\section{End-plate and side-wall loss in a cylinder}

Consider a steady, quasineutral plasma in the cylinder $r\le R$, $|z|\le L/2$. Ions are created at a uniform frequency $\nu_{iz}$ per electron and diffuse, with constant ambipolar coefficient $D_a$, to thin sheaths, which they enter at a speed $u$ common to all walls. With ion inertia and volume recombination omitted,
\begin{equation}
-D_a\nabla^2 n=\nu_{iz}n,\qquad -D_a\,\partial_\perp n=un\quad\text{on the walls},
\end{equation}
where $\partial_\perp$ is the outward derivative. Let $f$ be the fraction of ions reaching the two end plates. The density amplitude cancels from $f$, and $\nu_{iz}$ is an eigenvalue. The remaining quantities $R$, $L$, $D_a$, $u$ involve length and time, leaving two groups:
\begin{equation}
a=\frac{R}{L},\qquad \epsilon=\frac{D_a}{uL}.
\end{equation}

The fundamental mode is $n=n_0J_0(qr)\cos kz$, with $\nu_{iz}=D_a(k^2+q^2)$. The wall condition makes $\xi=kL/2$ and $\eta=qR$ the smallest positive roots of
\begin{equation}\label{eq:roots}
\xi\tan\xi=\frac{1}{2\epsilon},\qquad \frac{\eta J_1(\eta)}{J_0(\eta)}=\frac{a}{\epsilon}.
\end{equation}
Integrating $-D_a\partial_z^2n=D_ak^2n$ over the volume gives the end-plate loss rate $D_ak^2N$, where $N$ is the number of ions. The radial part likewise gives $D_aq^2N$ for the side wall. Hence
\begin{equation}\label{eq:split}
f=\frac{k^2}{k^2+q^2},\qquad \rho\equiv\frac{f}{1-f}=\left(\frac{2a\xi}{\eta}\right)^2 .
\end{equation}

\subsection{Limits and crossovers}

Let $\chi=2.405$ be the first zero of $J_0$. Linearising the cosine and $J_0$ about their zeros, with $J_0'=-J_1$, gives
\begin{equation}
\xi\simeq\frac{\pi}{2}(1-2\epsilon)\quad(\epsilon\ll1),\qquad
\eta\simeq\chi\left(1-\frac{\epsilon}{a}\right)\quad(\epsilon\ll a).
\end{equation}
Inverting $\xi\tan\xi\simeq\xi^2+\xi^4/3$ and $\eta J_1/J_0\simeq\eta^2/2+\eta^4/16$ gives
\begin{equation}
\xi^2\simeq\frac{1}{2\epsilon}\left(1-\frac{1}{6\epsilon}\right)\quad(\epsilon\gg1),\qquad
\eta^2\simeq\frac{2a}{\epsilon}\left(1-\frac{a}{4\epsilon}\right)\quad(\epsilon\gg a).
\end{equation}
The leading terms intersect at the axial crossover $\epsilon_z=2/\pi^2$ and the radial crossover $\epsilon_r=2a/\chi^2$.

For diffusion-limited loss, $\epsilon\ll\min(1,a)$,
\begin{equation}\label{eq:small}
\rho\simeq\left(\frac{a}{a_c}\right)^2\left(1-4\epsilon+\frac{2\epsilon}{a}\right),\qquad a_c=\frac{\chi}{\pi}=0.765.
\end{equation}
Equal sharing, $\rho=1$, occurs at $a\simeq a_c+(2a_c-1)\epsilon$. As $\epsilon\to0$ the wall density vanishes and $f$ tends to
\begin{equation}\label{eq:f0}
f_0=\frac{(\pi/L)^2}{(\pi/L)^2+(\chi/R)^2},
\end{equation}
independent of $D_a$. With $t=(a/a_c)^2$, $f_0=t/(1+t)$, so $f_0\simeq t-t^2$ in a long tube and $1-f_0\simeq t^{-1}-t^{-2}$ in a flat gap.

For wall-limited loss, $\epsilon\gg\max(1,a)$,
\begin{equation}
\rho\simeq a\left(1+\frac{3a-2}{12\epsilon}\right).
\end{equation}
The density becomes uniform and the loss divides as the areas, $2\pi R^2:2\pi RL$, so $f\to a/(1+a)$. Equal sharing occurs at $a\simeq1-1/(12\epsilon)$.

At fixed $\epsilon$ the root $\xi$ is fixed, and
\begin{equation}
\rho\simeq2\epsilon\xi^2a\left(1+\frac{a}{4\epsilon}\right)\quad(a\ll\epsilon),\qquad
\rho\simeq\left(\frac{2\xi a}{\chi}\right)^2\left(1+\frac{2\epsilon}{a}\right)\quad(a\gg\epsilon).
\end{equation}
The growth of $\rho$ thus changes from linear to quadratic near $a=\chi^2\epsilon/2$.

The bend from slope one to slope two moves to larger $a$ as $\epsilon$ increases in the logarithmic plot of $\rho$ against $a$, computed from Eqs.~\eqref{eq:roots} and \eqref{eq:split} at fixed $\epsilon=0.0372$, $0.372$ and $3.72$. The curve for the smallest $\epsilon$, that of the krypton discharge below, runs close to the diffusion limit $(a/a_c)^2$ for $a\gg\epsilon$, while that for the largest follows the wall limit $\rho=a$ for $a\ll\epsilon$.

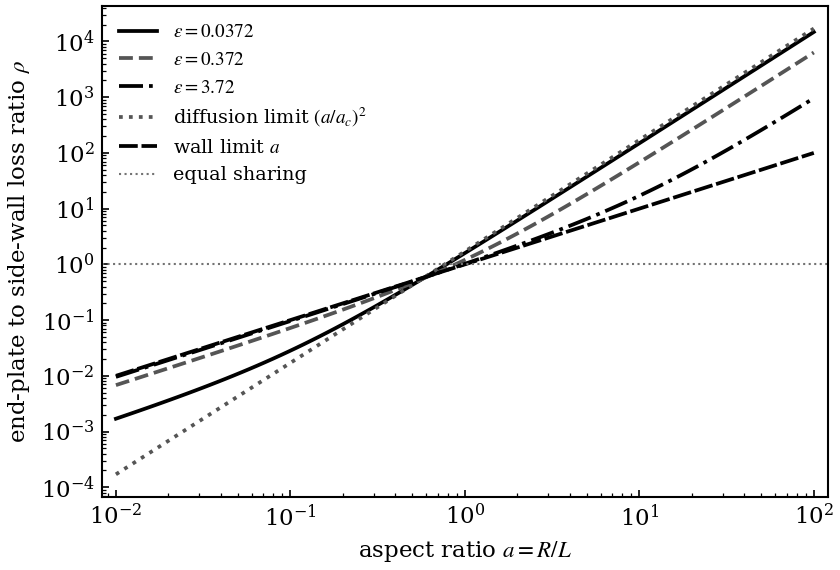

\subsection{A krypton discharge}

Take krypton ions of mass $M=83.8$ amu, a gap $L=10$ cm and a wafer of diameter $2r_w=200$ mm centred on one plate. The model assumes $R=15$ cm, Boltzmann electrons at $T_e=3$ eV, and cold ions with momentum-transfer frequency $\nu_m=5 \times 10^{5}\,\mathrm{s^{-1}}$. Then $D_a=T_e/(M\nu_m)=6.91\,\mathrm{m^2/s}$, and $u$ is taken as the Bohm speed $(T_e/M)^{1/2}=1.86$ km/s.

Here $a=1.5$, and $\epsilon=0.0372$ lies below both $\epsilon_z=0.203$ and $\epsilon_r=0.519$, on the diffusion-limited side. Equation~\eqref{eq:f0} gives $f_0=0.793$, the correction in Eq.~\eqref{eq:small} gives $0.776$, and Eqs.~\eqref{eq:roots} and \eqref{eq:split} give $f=0.778$, exceeding the plates' area fraction $0.60$. The side wall receives the remaining $0.222$. Integrating the profile $J_0(qr)$ over the wafer gives its share of all ions,
\begin{equation}
f_w=\frac{f}{2}\,\frac{r_wJ_1(qr_w)}{RJ_1(qR)}=0.276.
\end{equation}
Since $q$ is independent of $L$, setting $k=q$ in Eq.~\eqref{eq:roots} gives the gap for equal sharing, $L=(2/q)\arctan[u/(qD_a)]=19.3$ cm. In wider gaps the side wall takes most of the ions.